\section*{Dissociation width of a $60^\circ$ misfit dislocation in a stressed (001) film}

A $60^\circ$ dislocation that glides through a strained (001) film towards the substrate can split into two Shockley partials with a ribbon of stacking fault between them. The partials repel each other, the fault pulls them together, and the film stress pushes them with unequal forces. We find the width $d$ of the ribbon from these three forces. The size of the stress term follows from the slip geometry. Its sign follows from the stacking of the crystal, which decides which partial goes first.

\subsection*{Premises}

\begin{enumerate}
\item The film has the diamond structure with cubic lattice parameter $a$. Its normal $\mathbf n=[001]$ points away from the substrate. It carries a uniform biaxial stress $s$, positive in tension, and no normal stress.
\item The dislocation is straight and parallel to the interface. Its two partials glide on one $\{111\}$ plane, in the cut that crosses three bonds per atom (the glide set).
\item The fault between the partials is intrinsic. Its energy per unit area, $\gamma>0$, is independent of stress and width.
\item The partials interact as line defects with separate cores in an infinite, isotropic, linear elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$. The model contains no image forces from the free surface and no other dislocations.
\item The velocity of each partial is the glide force per unit length divided by a drag coefficient. The partials are equally mobile, with a common coefficient $B$.
\item Both partials lie inside the film.
\end{enumerate}

These premises are the range of validity of the main result. Two later sections change the fifth and the sixth in turn.

\subsection*{Slip geometry}

Take the slip plane $(111)$ and the orthonormal vectors
\begin{equation}
\mathbf m=\frac{[111]}{\sqrt3},\qquad
\boldsymbol\xi=\frac{[1\bar10]}{\sqrt2},\qquad
\mathbf e=\frac{[11\bar2]}{\sqrt6},\qquad
\boldsymbol\xi\times\mathbf e=\mathbf m .
\end{equation}
Here $\mathbf m$ is the normal of the slip plane, $\boldsymbol\xi$ is the line direction, and $\mathbf e$ points down the slip plane towards the substrate. The coordinate $x$ measures distance along $\mathbf e$ from the surface. The angle $\phi$ between slip plane and film plane obeys
\begin{equation}
\cos\phi=\mathbf n\cdot\mathbf m=\frac1{\sqrt3},\qquad
\sin\phi=-\mathbf n\cdot\mathbf e=\sqrt{\frac23},
\end{equation}
so that $\phi=54.7^\circ$.

We label a dislocation by the slip $\mathbf u$ that it leaves behind as it moves towards larger $x$. The slip is the displacement of the crystal on the $+\mathbf m$ side relative to the crystal on the $-\mathbf m$ side. It serves as the Burgers vector for the line direction $\boldsymbol\xi$. The perfect slip vector $\mathbf b$ splits as
\begin{equation}
\mathbf b=\frac a2[10\bar1]=\mathbf p+\mathbf q,\qquad
\mathbf p=\frac a6[11\bar2],\qquad
\mathbf q=\frac a6[2\bar1\bar1].
\label{eq:split}
\end{equation}
The edge components (along $\mathbf e$) and screw components (along $\boldsymbol\xi$) of the two partials are
\begin{equation}
\mathbf p\cdot\mathbf e=\frac a{\sqrt6},\quad
\mathbf p\cdot\boldsymbol\xi=0,\qquad
\mathbf q\cdot\mathbf e=\frac a{2\sqrt6},\quad
\mathbf q\cdot\boldsymbol\xi=\frac a{2\sqrt2}.
\label{eq:comp}
\end{equation}
Since $|\mathbf b|=a/\sqrt2$ and $|\mathbf p|=|\mathbf q|=a/\sqrt6$, the vectors $\mathbf b$, $\mathbf p$ and $\mathbf q$ make angles of $60^\circ$, $90^\circ$ and $30^\circ$ with the line. We call $\pm\mathbf p$ the $90^\circ$ partial and $\pm\mathbf q$ the $30^\circ$ partial.

\subsection*{Force of the film stress}

With $\mathbf 1$ the unit tensor, the stress is $\boldsymbol\sigma=s(\mathbf 1-\mathbf n\mathbf n^{\mathsf T})$. When unit area of the plane slips by $\mathbf u$, the stress does the work $\mathbf u\cdot\boldsymbol\sigma\mathbf m$. This work per area is the glide force per unit length of dislocation, and it equals the $\mathbf e$ component of the Peach--Koehler force $(\boldsymbol\sigma\mathbf u)\times\boldsymbol\xi$. Using $\mathbf u\cdot\mathbf m=0$ and $\mathbf n\cdot\boldsymbol\xi=0$,
\begin{equation}
\mathbf u\cdot\boldsymbol\sigma\mathbf m
=-s\,(\mathbf n\cdot\mathbf u)(\mathbf n\cdot\mathbf m)
=s\sin\phi\cos\phi\;(\mathbf u\cdot\mathbf e).
\end{equation}
The screw component drops out. Inserting the edge components from \eqref{eq:comp} gives
\begin{equation}
\mathbf q\cdot\boldsymbol\sigma\mathbf m=f,\qquad
\mathbf p\cdot\boldsymbol\sigma\mathbf m=2f,\qquad
f=\frac{s\,a\sin\phi}{6\sqrt2}=\frac{s\,a}{6\sqrt3}.
\label{eq:f}
\end{equation}
The stress thus pushes the $90^\circ$ partial twice as hard as the $30^\circ$ partial. The work for the whole slip $\mathbf b$ is $3f$, and $f$ has the sign of $s$. A misfit dislocation relieves the stress, so its slip takes positive work from it. That slip is $+\mathbf b$ in tension and $-\mathbf b$ in compression.

\subsection*{Which partial leads}

The diamond structure is a face-centred cubic lattice with a pair of atoms, at $\mathbf 0$ and $(a/4)[111]$, on each lattice point. Each pair lies along $\mathbf m$ and has the bond length $\sqrt3\,a/4$. The pairs form $(111)$ layers spaced by $a/\sqrt3$. The glide cut runs between two such layers, across a gap of height
\begin{equation}
g=\frac a{\sqrt3}-\frac{\sqrt3\,a}{4}=\frac{a}{4\sqrt3}.
\end{equation}
A lattice vector that leads from one layer to the next is
\begin{equation}
\frac a2[110]=\frac a{\sqrt3}\,\mathbf m+\mathbf p .
\end{equation}
Each layer is therefore offset sideways by $\mathbf p$ from the one below it.

Write $\equiv$ for equality up to a lattice vector in the slip plane. Both $3\mathbf p=(a/2)[11\bar2]$ and $\mathbf p+\mathbf q=\mathbf b$ are such vectors, so
\begin{equation}
2\mathbf p\equiv-\mathbf p,\qquad -\mathbf q\equiv\mathbf p .
\end{equation}
The offsets $\mathbf 0$, $\mathbf p$ and $2\mathbf p$ are the positions A, B and C of the stacking sequence. The leading partial adds its slip to the offset across the cut, with two possible outcomes.

A slip of $\mathbf p$ or $-\mathbf q$ changes the offset to $-\mathbf p$. Each atom again has three neighbours across the cut at the distance $\sqrt{g^2+|\mathbf p|^2}=\sqrt3\,a/4$, the bond length. The sequence ABC$|$ABC has become ABC$|$BCA, which is the intrinsic fault.

A slip of $-\mathbf p$ or $\mathbf q$ changes the offset to zero. Atoms then face each other across the cut at the distance $g$, one third of the bond length. This is not the intrinsic fault, and the third premise excludes it.

Let index 1 denote the leading partial and index 2 the trailing one, and let $f_i=\mathbf u_i\cdot\boldsymbol\sigma\mathbf m$. The two slips must add up to $+\mathbf b$ in tension and to $-\mathbf b$ in compression, so
\begin{equation}
\begin{aligned}
s>0:&\quad \mathbf u_1=\mathbf p, & \mathbf u_2&=\mathbf q, & f_1&=2f, & f_2&=f,\\
s<0:&\quad \mathbf u_1=-\mathbf q, & \mathbf u_2&=-\mathbf p, & f_1&=-f, & f_2&=-2f .
\end{aligned}
\label{eq:order}
\end{equation}
The $90^\circ$ partial leads in tension and the $30^\circ$ partial leads in compression. In both cases $f_1$ and $f_2$ are positive, and
\begin{equation}
f_1-f_2=f,\qquad f_1+f_2=3|f| .
\label{eq:sumdiff}
\end{equation}

\subsection*{Repulsion between the partials}

In an infinite isotropic medium, a straight dislocation with edge component $b_e$ and screw component $b_s$ produces shear tractions on its own glide plane. At a distance $d$ ahead of it they are $\mu b_e/[2\pi(1-\nu)d]$ along $\mathbf e$ and $\mu b_s/(2\pi d)$ along $\boldsymbol\xi$. Multiplying each traction by the matching component of the other partial gives the force $K/d$ per unit length, with
\begin{equation}
K=\frac{\mu}{2\pi}\left[\frac{(\mathbf u_1\cdot\mathbf e)(\mathbf u_2\cdot\mathbf e)}{1-\nu}
+(\mathbf u_1\cdot\boldsymbol\xi)(\mathbf u_2\cdot\boldsymbol\xi)\right]
=\frac{\mu a^2}{24\pi(1-\nu)} .
\label{eq:K}
\end{equation}
The screw term vanishes because the $90^\circ$ partial has no screw component, and the product of the edge components is $a^2/12$. Reversing both slips or exchanging them leaves $K$ unchanged. The force is thus the same repulsion in tension and in compression.

\subsection*{Force balance and steady width}

Place the partials at $x_1>x_2$, so that $d=x_1-x_2$. The plane has slipped by $\mathbf u_1+\mathbf u_2$ between the surface and $x_2$, and by $\mathbf u_1$ between $x_2$ and $x_1$. The stress has therefore done the work $(f_1+f_2)x_2+f_1d=f_1x_1+f_2x_2$ per unit length. Up to a constant, the energy per unit length is
\begin{equation}
E=-K\ln\frac d\ell+\gamma d-f_1x_1-f_2x_2 ,
\end{equation}
where $\ell$ is an arbitrary reference length. The force on partial $i$ is $-\partial E/\partial x_i$. With a dot for the time derivative, the drag law gives
\begin{equation}
B\dot x_1=f_1+\frac Kd-\gamma,\qquad
B\dot x_2=f_2-\frac Kd+\gamma .
\label{eq:motion}
\end{equation}
Adding and subtracting these equations, and using \eqref{eq:sumdiff}, separates the motion of the midpoint $X=(x_1+x_2)/2$ from the change of width:
\begin{equation}
B\dot X=\frac32|f|,\qquad
B\dot d=f+2\left(\frac Kd-\gamma\right).
\label{eq:modes}
\end{equation}
The sum of the stress forces drives the pair along, and their difference changes its width. In steady glide $\dot d=0$, so $K/d=\gamma-f/2$. With \eqref{eq:f}, the steady width $d_s$ obeys
\begin{equation}
\boxed{\;\frac K{d_s}=\gamma-\frac{s\,a\sin\phi}{12\sqrt2}=\gamma-\frac{s\,a}{12\sqrt3}\;}
\label{eq:main}
\end{equation}
for either sign of $s$. Define the stress-free width $d_0$, the critical stress $s_c$ and the reduced stress $r$ by
\begin{equation}
d_0=\frac K\gamma,\qquad
s_c=\frac{12\sqrt2\,\gamma}{a\sin\phi}=\frac{12\sqrt3\,\gamma}{a},\qquad
r=\frac s{s_c}=\frac f{2\gamma}.
\label{eq:sc}
\end{equation}
Then
\begin{equation}
d_s=\frac{d_0}{1-r},\qquad r<1 .
\label{eq:ds}
\end{equation}
Tension widens the fault, compression narrows it, and the steady width diverges as $s$ approaches $s_c$ from below. The critical stress does not contain $K$, so it is independent of $\mu$ and $\nu$.

For $r\ge1$, equation \eqref{eq:modes} gives $\dot d>0$ at every width, and no steady state exists. At large $d$ the trailing partial still advances, with velocity $(f+\gamma)/B$. The fault grows because the leading partial, with velocity $(2f-\gamma)/B$, outruns it when $r>1$.

\subsection*{Approach to the steady width}

For $r<1$, equations \eqref{eq:modes} become
\begin{equation}
B\dot X=3\gamma|r|,\qquad
B\dot d=2\gamma(1-r)\,\frac{d_s-d}{d}.
\end{equation}
A ribbon narrower than $d_s$ grows and a wider one shrinks, so the steady width is stable. Dividing the first equation by the second removes both time and drag:
\begin{equation}
\frac{\mathrm dX}{\mathrm dd}=\frac{3|r|}{2(1-r)}\,\frac{d}{d_s-d}.
\end{equation}
Write $d/(d_s-d)=-1+d_s/(d_s-d)$ and integrate from the initial width $d_0$. For $r\ne0$, the glide distance needed to reach a width $d$ between $d_0$ and $d_s$ is
\begin{equation}
L=\frac{3|r|}{2(1-r)}\left[d_0-d+d_s\ln\frac{d_s-d_0}{d_s-d}\right].
\label{eq:L}
\end{equation}
From the initial position of the trailing partial to the final position of the leading one, the pair covers the depth
\begin{equation}
H=\left(L+\frac{d_0+d}{2}\right)\sin\phi .
\label{eq:H}
\end{equation}
The sixth premise requires a film thicker than $H$.

\subsection*{Unequal mobilities}

Give the partials separate drag coefficients $B_1$ and $B_2$ in \eqref{eq:motion}. Equal velocities then require
\begin{equation}
\frac Kd=\gamma-\frac{B_2f_1-B_1f_2}{B_1+B_2}.
\end{equation}
Let $\rho$ be the drag coefficient of the $90^\circ$ partial divided by that of the $30^\circ$ partial. Both rows of \eqref{eq:order} lead to
\begin{equation}
\frac Kd=\gamma\left[1-2r\,\frac{2-\rho}{1+\rho}\right],
\label{eq:rho}
\end{equation}
which reduces to \eqref{eq:ds} at $\rho=1$. Tension widens the fault for $\rho<2$ and narrows it for $\rho>2$. If the $30^\circ$ partial is immobile, $\rho\to0$ and the width diverges at $s_c/4$. At a given tension with $r>1/4$, the bracket vanishes at
\begin{equation}
\rho_c=\frac{4r-1}{2r+1},
\label{eq:rhoc}
\end{equation}
and no steady width exists for $\rho\le\rho_c$.

\subsection*{Arrival at the interface}

Now let the slip plane continue into a stress-free substrate with the same $K$ and $\gamma$. The force $f_i$ drops to zero when partial $i$ crosses the interface. Suppose that the trailing partial were at rest inside the film. Its balance in \eqref{eq:motion} would require $K/d-\gamma=f_2>0$. The leading partial would then feel a forward force of at least $f_2$, whether it lay in the film or in the substrate, and it would move on.

The pair therefore cannot rest before the trailing partial has reached the interface. The leading partial is then in the substrate, where its balance gives $K/d=\gamma$ and hence $d=d_0$. Equation \eqref{eq:main} thus gives the steady width that the ribbon approaches, for $r<1$, while it glides through the stressed film, and not its width at rest.

\subsection*{Numerical illustration: tensile Si on relaxed $\mathrm{Si}_{0.8}\mathrm{Ge}_{0.2}$}

Consider a model Si film that is coherent with a relaxed buffer of Ge fraction $x_{\mathrm{Ge}}=0.2$. We assume a lattice parameter $a=0.54$~nm, a fault energy $\gamma=0.06$~J/m$^2$, and a misfit strain $\varepsilon=\varepsilon_1x_{\mathrm{Ge}}$ with $\varepsilon_1=4$\,\%. The results below rest on these assumed parameters and belong to the model. The elastic constants of Si are compiled values (Oses 2018): $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa.

Zero normal stress requires the normal strain $-2C_{12}\varepsilon/C_{11}$. Hooke's law then gives
\begin{equation}
s=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}
With $M=180$~GPa and $\varepsilon=0.80$\,\%, the film stress is $s=1.44$~GPa. For the isotropic medium of the fourth premise we take the Voigt averages
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
\lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,\qquad
\nu=\frac{\lambda}{2(\lambda+\mu)},
\end{equation}
where $\lambda$ is the Lam\'e constant. They give $\mu=68.0$~GPa and $\nu=0.218$. Equation \eqref{eq:K} yields $K=2.10$~eV/nm, and the stress-free width is $d_0=5.61$~nm.

The stress pushes the leading $90^\circ$ partial with $2f=0.150$~J/m$^2$ and the trailing $30^\circ$ partial with $f=0.0749$~J/m$^2$. The right-hand side of \eqref{eq:main} falls from $\gamma$ to 0.0225~J/m$^2$. The critical stress is $s_c=2.31$~GPa, which corresponds to a strain of 1.28\,\% or a Ge fraction of 0.32. The film lies below this threshold, at $r=0.624$, and the steady width is
\begin{equation}
d_s=\frac{d_0}{1-r}=14.9\ \mathrm{nm}.
\end{equation}
By \eqref{eq:L}, a ribbon that starts at $d_0$ completes $9/10$ of its widening after gliding $L=65$~nm. By \eqref{eq:H}, this takes a film thicker than 61~nm. By \eqref{eq:rhoc}, the steady state at this stress would be lost if the drag ratio fell from 1 to $\rho_c=0.67$.

With equally mobile partials, the tension widens the gliding ribbon to 2.66 times its stress-free width. A compression of the same magnitude would narrow it to 3.45~nm.

The force balance \eqref{eq:rho} gives the steady width at other stresses as well, and the figure shows it for three drag ratios $\rho$ at fixed $d_0=5.61$~nm and $s_c=2.31$~GPa. For equal mobilities the width shrinks slowly in compression and grows ever faster in tension, passing 14.9~nm at the marked stress of the model film on its way to the divergence at $s_c$. At $\rho=2$ the width stays at $d_0$, and at $\rho=4$ the trend is reversed, so that compression widens the ribbon and tension narrows it.

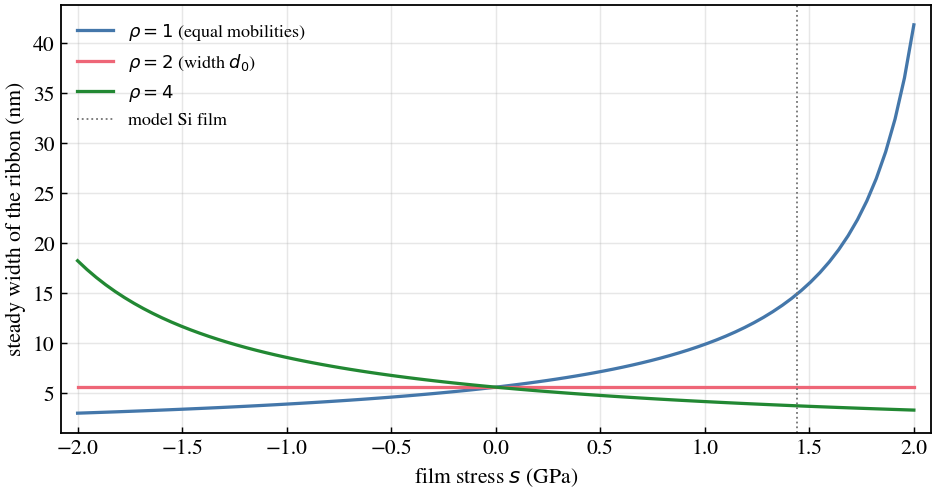

